\section*{The phase that never becomes uniform: growth at a band centre}

A chain with real amplitudes $u_n$ obeys
\begin{equation}
u_{n+1}+u_{n-1}=w_n u_n ,\qquad w_n=e+s\,z_n .
\label{chain}
\end{equation}
The $z_n$ are independent and identically distributed, with mean zero, variance one and a bound that does not depend on $s$. Without disorder, waves $e^{iqn}$ give $w=2\cos q$, so the band is $-2\le w\le 2$ and its centre is $w=0$. The mean is scaled as $e=\kappa s^2$ with $\kappa$ fixed, and the limit is $s\to0$.

The Lyapunov exponent is the growth rate of the amplitude,
\begin{equation}
\gamma=\lim_{N\to\infty}\frac1N\ln\sqrt{u_N^2+u_{N-1}^2},
\end{equation}
for a non-zero starting pair, and $\xi=1/\gamma$ is the localisation length in sites. Angle brackets are averages.

Equation (\ref{chain}) covers the electronic chain $t(u_{n+1}+u_{n-1})+\varepsilon_nu_n=Eu_n$, whose site energies have mean zero and variance $\sigma^2$. There $w_n=(E-\varepsilon_n)/t$, $e=E/t$ and $s=\sigma/t$. It also covers a chain of unequal masses, which is the subject of the last problem.

\subsection*{Problem 1. Remove the fast rotation}

At $w_n=0$ the amplitudes repeat with a sign change after two sites. Use this to rewrite (\ref{chain}) in variables that stand still when there is no disorder.

\textbf{Predict first.} How many separate variables do you need, and what does one value of $w_n$ do to them?

\paragraph{Solution.} Two variables are needed, one for even and one for odd sites:
\begin{equation}
u_{2k}=(-1)^k a_k,\qquad u_{2k+1}=(-1)^k b_k .
\end{equation}
Equation (\ref{chain}) at $n=2k$ and at $n=2k+1$ becomes
\begin{equation}
b_k=b_{k-1}+w_{2k}\,a_k,\qquad a_{k+1}=a_k-w_{2k+1}\,b_k .
\label{kicks}
\end{equation}
Each site gives one kick. An even site changes $b$ and leaves $a$ alone; an odd site changes $a$ and leaves $b$ alone. The state before a pair of kicks is $(a_k,b_{k-1})$, and its squared length is $u_{2k}^2+u_{2k-1}^2$. The growth of this length per pair is therefore $2\gamma$.

\subsection*{Problem 2. Put the kicks into polar form}

Write the state as $a=r\cos\theta$, $b=r\sin\theta$. Find the changes of $\theta$ and $\ln r$ to second order in the kicks, and average them over one pair.

\textbf{Predict first.} The kicks have almost zero mean. Can $\ln r$ still grow on average, and at which order in $s$?

\paragraph{Solution.} Let the even kick have strength $w$. It keeps $r\cos\theta$ fixed and shifts $\tan\theta$ by $w$, hence
\begin{equation}
\frac{d\theta}{dw}=\cos^2\theta,\qquad \frac{d\ln r}{dw}=\sin\theta\cos\theta .
\end{equation}
Differentiating once more along the kick gives
\begin{align}
\Delta\theta&=w\cos^2\theta-w^2\sin\theta\cos^3\theta+O(w^3),\\
\Delta\ln r&=w\sin\theta\cos\theta+\tfrac12w^2\cos^2\theta\cos2\theta+O(w^3).
\end{align}
The odd kick, of strength $w'$, keeps $r\sin\theta$ fixed and shifts $\cot\theta$ by $-w'$. The same steps give
\begin{align}
\Delta'\theta&=w'\sin^2\theta+w'^2\sin^3\theta\cos\theta+O(w'^3),\\
\Delta'\ln r&=-w'\sin\theta\cos\theta-\tfrac12w'^2\sin^2\theta\cos2\theta+O(w'^3).
\end{align}
The second kick acts at the angle left by the first. This adds terms in $ww'$, whose mean contains $\langle w\rangle\langle w'\rangle=e^2=O(s^4)$ because the kicks are independent. With $\langle w^2\rangle=s^2+O(s^4)$, the averages over a pair at given $\theta$ are
\begin{align}
\langle\Delta\theta\rangle&=s^2\left(\kappa-\tfrac14\sin4\theta\right)+O(s^3),\label{drift}\\
\langle(\Delta\theta)^2\rangle&=s^2D(\theta)+O(s^3),\quad D=\cos^4\theta+\sin^4\theta=\tfrac14(3+\cos4\theta),\label{diff}\\
\langle\Delta\ln r\rangle&=\tfrac12s^2\cos^22\theta+O(s^3).\label{growth}
\end{align}
In these three lines $\Delta$ means the change over the whole pair. The logarithm does grow, at order $s^2$, and the rate depends on the angle.

\subsection*{Problem 3. Find the stationary phase distribution}

Derive the equation for the density $P(\theta)$ of the phase as $s\to0$, and solve it at $\kappa=0$.

\textbf{Predict first.} Both the drift and the spreading of $\theta$ are proportional to $s^2$. Does the shape of $P$ then become uniform as $s\to0$?

\paragraph{Solution.} The sign of $(a,b)$ has no effect on growth, so $\theta$ is taken modulo $\pi$. In the stationary state the average of any smooth $\pi$-periodic function $f(\theta)$ is the same before and after a pair. Expanding $f$ and using (\ref{drift}) and (\ref{diff}),
\begin{equation}
0=s^2\left\langle\left(\kappa+\tfrac14D'\right)f'+\tfrac12D f''\right\rangle+O(s^3),
\end{equation}
where $D'=-\sin4\theta$. Divide by $s^2$ and let $s\to0$: the disorder strength drops out. Since $D\ge\frac12$, the limiting equation is elliptic and its solution is a smooth density. Integration by parts, with $f$ arbitrary, leaves a constant flux:
\begin{equation}
J=\left(\kappa+\tfrac14D'\right)P-\tfrac12(DP)'=\kappa P-\tfrac12\sqrt D\,\bigl(\sqrt D\,P\bigr)' .
\label{flux}
\end{equation}
At $\kappa=0$ this reads $\tfrac12(\sqrt D\,P)'=-J/\sqrt D$. The left side integrates to zero over a period while $1/\sqrt D$ is positive, so $J=0$ and
\begin{equation}
P(\theta)=\frac{\mathcal N}{\sqrt{D(\theta)}}\propto\frac1{\sqrt{3+\cos4\theta}} ,
\label{P}
\end{equation}
with $\mathcal N$ fixed by normalisation. The answer to the prediction is no. As $D$ runs from $\frac12$ to $1$, the largest density exceeds the smallest by the factor $\sqrt2$, and this factor survives the limit of vanishing disorder.

For $\kappa\ne0$ the solution is unique too. The homogeneous equation for $\sqrt D\,P$ has the solution $\exp(2\kappa\int d\theta/D)$, which is not periodic, so each $J$ admits one periodic solution, and normalisation fixes $J$.

\subsection*{Problem 4. Average the growth}

Compute $\gamma$ at $\kappa=0$.

\textbf{Predict first.} The density (\ref{P}) peaks at $\theta=\pi/4$ and $3\pi/4$. Look at the growth rate (\ref{growth}) there. Will $\gamma$ lie above or below the value for a uniform phase?

\paragraph{Solution.} First, the average may be taken over the stationary phase. Two different values of the even kick differ by a shear that leaves one direction fixed, the $b$ axis; two values of the odd kick differ by a shear that fixes the $a$ axis alone. No finite set of directions is invariant under both, and powers of a shear are unbounded. These are the conditions of Furstenberg's theorem, by which $2\gamma$ equals the stationary average of $\Delta\ln r$ per pair. Hence
\begin{equation}
\lim_{s\to0}\frac{\gamma}{s^2}=\tfrac14\langle\cos^22\theta\rangle .
\label{avg}
\end{equation}
A uniform phase would give $\frac18$. The density (\ref{P}) favours angles where the growth rate vanishes, so the result must be smaller.

By symmetry the average needs the interval $0\le\theta\le\pi/4$ alone. Set $x=\cos2\theta$, so that $D=(1+x^2)/2$ and $|d\theta|=dx/(2\sqrt{1-x^2})$. Then
\begin{equation}
\langle\cos^22\theta\rangle=\frac{\int_0^1x^2(1-x^4)^{-1/2}dx}{\int_0^1(1-x^4)^{-1/2}dx}
=\frac{B(\frac34,\frac12)}{B(\frac14,\frac12)} ,
\end{equation}
where the substitution $y=x^4$ produced the beta functions. With $B(p,q)=\Gamma(p)\Gamma(q)/\Gamma(p+q)$ and $\Gamma(\frac54)=\frac14\Gamma(\frac14)$,
\begin{equation}
\langle\cos^22\theta\rangle=4\left[\frac{\Gamma(3/4)}{\Gamma(1/4)}\right]^2 .
\end{equation}
The factor 4 cancels the $\frac14$ in (\ref{avg}):
\begin{equation}
\boxed{\;\gamma=C\,s^2+o(s^2),\qquad C=\left[\frac{\Gamma(3/4)}{\Gamma(1/4)}\right]^2\;}
\label{KW}
\end{equation}
The constant is $C=$ 0.1142, below $\frac18=$ 0.125. This is the Kappus--Wegner anomaly.

For the electronic chain at $E=0$, $\gamma=C\sigma^2/t^2$ to leading order. If the site energies are uniformly distributed over a width $W$, then $\sigma^2=\frac13(W/2)^2$ and, to leading order, $\xi W^2/t^2=$ 105.05, where a uniform phase would give 96.

\subsection*{Problem 5. Measure the width of the anomaly}

Move the mean $e=\kappa s^2$ away from zero. Show that $\gamma/s^2$ returns to $\frac18$, and find the $\kappa$ at which half of the reduction is gone.

\textbf{Predict first.} A non-zero $e$ rotates $\theta$ steadily, by $\kappa s^2$ per pair. What does fast rotation do to an uneven density?

\paragraph{Solution.} Equation (\ref{flux}) contains $\kappa$ and no separate $s$, so $\gamma/s^2$ is a function of $\kappa=e/s^2$. The coefficients of (\ref{flux}) have period $\pi/2$, and so has its unique solution:
\begin{equation}
P=\frac1\pi\sum_k p_k e^{4ik\theta},\qquad p_0=1,\qquad |p_k|\le1 .
\end{equation}
Since $\cos^22\theta=\frac12(1+\cos4\theta)$ and $\langle\cos4\theta\rangle=\mathrm{Re}\,p_1$, equation (\ref{avg}) gives $\gamma/s^2\to\frac18(1+\mathrm{Re}\,p_1)$.

The Fourier components of the flux with $k\ne0$ vanish. Multiplied by $8i$, they read
\begin{equation}
(12k+8i\kappa)p_k+(2k-1)p_{k-1}+(2k+1)p_{k+1}=0 .
\label{rec}
\end{equation}
At $k=1$ this gives $|p_1|\le1/|3+2i\kappa|$, which tends to zero as $|\kappa|\to\infty$. Fast rotation smooths the density, and $\gamma/s^2$ returns to $\frac18$.

For the full curve, cut the recursion by setting $p_{M+1}=0$ and eliminate from the top:
\begin{equation}
c_M=12M+8i\kappa,\quad c_k=12k+8i\kappa-\frac{(2k+1)^2}{c_{k+1}},\quad p_1=-\frac1{c_1} .
\label{cf}
\end{equation}
The error of the cut is bounded. For $k\ge1$ the outer coefficients in (\ref{rec}) add up to $4k$, a third of $12k$, so each $|p_k|$ is at most a third of its larger neighbour. Repeated use gives $|p_k|\le3^{-k}$. The difference between the true and the cut solution obeys (\ref{rec}) for $1\le k\le M$, vanishes at $k=0$ and equals $p_{M+1}$ at $k=M+1$. The same argument bounds it at $k=1$ by $3^{-M}|p_{M+1}|\le3^{-2M-1}$. The choice $M=5$ is used below.

Does the reduction shrink steadily? The cut equations for $k=1,\dots,M$ have a real symmetric matrix $A$ with diagonal $12k$ and neighbours $2k+1$, plus $8i\kappa$ on the diagonal. Therefore
\begin{equation}
-\mathrm{Re}\,p_1=\left[A\left(A^2+(8\kappa)^2\right)^{-1}\right]_{11} .
\end{equation}
Diagonal dominance makes $A$ positive definite, so the right side falls steadily as $|\kappa|$ grows. There is one positive $\kappa_h$ at which $\gamma/s^2$ lies halfway between $C$ and $\frac18$, and (\ref{cf}) gives $\kappa_h=$ 1.43. For the electronic chain the anomaly thus has the half-width $|E|=\kappa_h\sigma^2/t$.

The recursion (\ref{cf}), cut at $M=5$, gives the full curve of $\gamma/s^2$ against $\kappa$ in the limit $s\to0$, which is plotted here. The curve has its minimum $C$ at the band centre and rises on both sides towards the uniform-phase value $\frac18$. The two points at $\kappa=\pm\kappa_h$ mark where half of the reduction is gone.

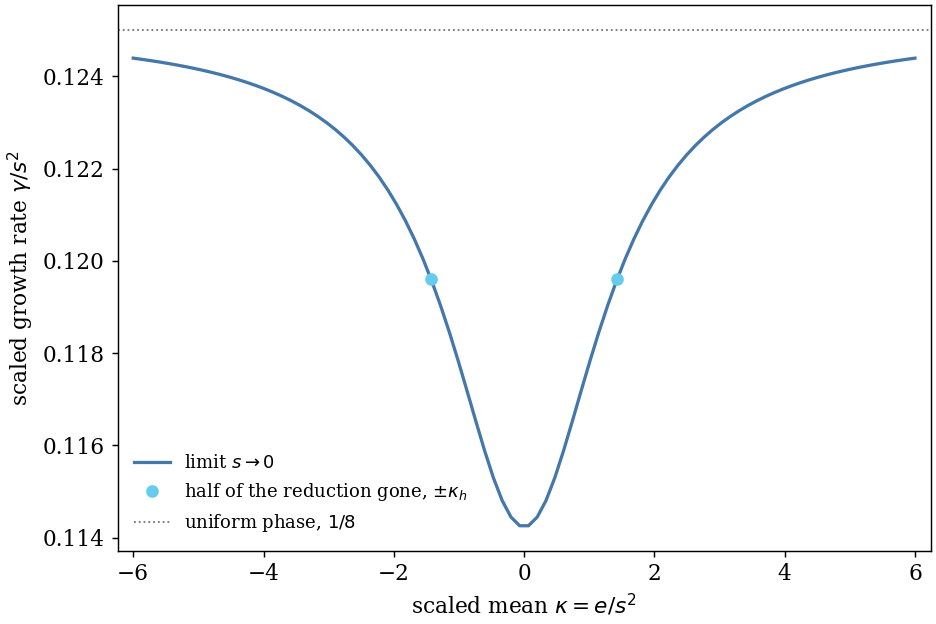

\subsection*{Problem 6. Apply it to a chain of unequal masses}

Masses $m_n$ are joined by equal springs of constant $\beta$. They are independent, with mean $\bar m$ and relative variance $\rho^2=\langle(m_n-\bar m)^2\rangle/\bar m^2$. Find the localisation length at $\omega^2=2\beta/\bar m$ and the frequency range of the anomaly.

Then evaluate both for a model chain in which masses of 28 amu and 30 amu, the mass numbers of two silicon isotopes, are equally likely. The spring constant is an assumed 50 N/m.

\textbf{Predict first.} Which of $\beta$, $\bar m$ and $\rho$ will remain in $\xi$?

\paragraph{Solution.} For motion at frequency $\omega$, Newton's law is $-m_n\omega^2u_n=\beta[(u_{n+1}-u_n)+(u_{n-1}-u_n)]$, or
\begin{equation}
u_{n+1}+u_{n-1}=\left(2-\frac{m_n\omega^2}{\beta}\right)u_n .
\end{equation}
Write $m_n=\bar m(1+\eta_n)$ and $\omega^2=(2\beta/\bar m)(1+\delta)$. Then
\begin{equation}
w_n=-2\delta-2(1+\delta)\eta_n .
\end{equation}
At $\delta=0$ the mean of $w_n$ is zero: the stated frequency is the band centre. The disorder strength there is $s=2\rho$, and (\ref{KW}) gives, to leading order in $\rho^2$,
\begin{equation}
\gamma=4C\rho^2,\qquad \xi=\frac1{4C\rho^2} .
\label{mass}
\end{equation}
Only $\rho$ remains. A uniform phase would give $\gamma=\rho^2/2$ and $\xi=2/\rho^2$.

Away from the centre $e=-2\delta$. With $\delta$ of order $\rho^2$, the factor $1+\delta$ changes $s^2$ at higher order, so $\kappa=-\delta/(2\rho^2)$. Half of the reduction is gone at
\begin{equation}
|\delta|=2\kappa_h\rho^2 .
\end{equation}
Because $\omega\propto\sqrt{1+\delta}$, the frequency $\nu=\omega/2\pi$ shifts by $\nu_0|\delta|/2=\nu_0\kappa_h\rho^2$ to first order, where $\nu_0$ is its value at the centre.

For the model chain:
\begin{itemize}
\item The relative variance is $\rho^2=$ 0.00119, so the kick strength is $s=$ 0.0690.
\item The leading-order localisation length (\ref{mass}) is 1840 sites. The uniform-phase formula gives 1682 sites, so the anomaly lengthens $\xi$ by the factor $1/(8C)=$ 1.094.
\item The band centre lies at $\nu_0=$ 7.25 × 10¹² $\mathrm{s^{-1}}$, and the half-width of the anomaly is 1.24 × 10¹⁰ $\mathrm{s^{-1}}$.
\end{itemize}
The spring constant sets the two frequencies and leaves the lengths unchanged. Halving $\rho$ makes $\xi$ four times longer and the frequency window four times narrower, while the factor $1/(8C)$ stays the same.